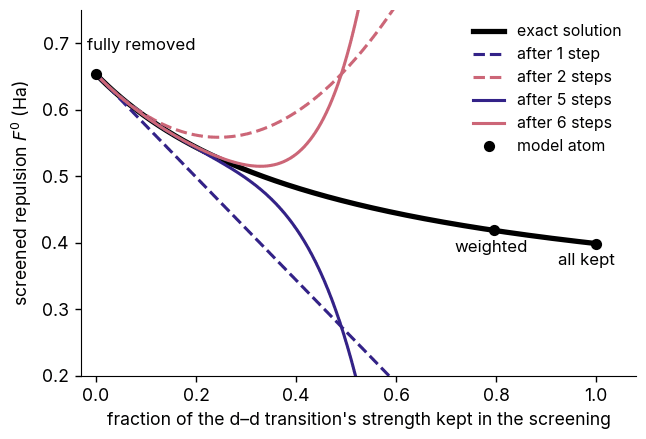

Start with the two salmon curves and find where they cross. Now go straight left to the axis: you arrive at the dot marked "fully removed". After two steps or after six, the calculation says that this transition screens nothing at all. Directly below, the two blue curves cross as well, and there the screening is twice what it should be. The black curve runs midway between.

That vertical line sets our scale. The system is a model d shell inside an attractive shell, in a prescribed potential, with static RPA screening. $F^0$ is the average repulsion within the d shell. All other transitions screen fully throughout; we vary only the strength $f$ of the one between the two lowest d levels. Each step feeds the induced potential back, undamped. After $n$ steps, the error is $(\kappa f)^n$ times the true reduction of $F^0$, with alternating sign. At the crossings it is 100% for every $n$, so $\kappa f=1$. Read off the abscissa and invert it: $\kappa\approx2$.

Now the ranges. At $f=0.1$, the transition's feedback on itself is a 20% matter. You can see it as the gap between the dashed blue line and the black curve. Five steps leave $0.2^5$, about 0.03% of the reduction, which is negligible. To the right of the crossings, every further step makes things worse. At the "weighted" dot $\kappa f$ is about 1.6, and six steps miss by some seventeen times the effect we want.

With all the strength kept, feedback is the dominant effect: it cuts the first-step reduction by a factor $1+\kappa$, to about a third.

The same number tells you what partial removal is worth. The "weighted" dot takes out a fifth of the strength, the share that projector weights assign to a five-orbital target space. Compare the black curve's rise from "all kept" to that dot with its fall over the first fifth on the left. I read roughly 0.02 Ha against 0.11 Ha. The same amount of strength counts more than five times as much when little of it is present. Even so, 0.02 Ha is half an electronvolt: small on this axis, but not in a Hubbard model.

The full height of the black curve, about a quarter of a hartree, is the large effect, but it comes with a change of model. The left-hand dot belongs to ten orbitals, with charge transfer to the shell treated explicitly. Don't put that value into a five-orbital model.

And if you must iterate at full strength, mix in only half of each update. The error factor per step changes from $-\kappa\approx-2$ to $1-\tfrac12(1+\kappa)\approx-\tfrac12$. The black curve stays where it is, and now you reach it.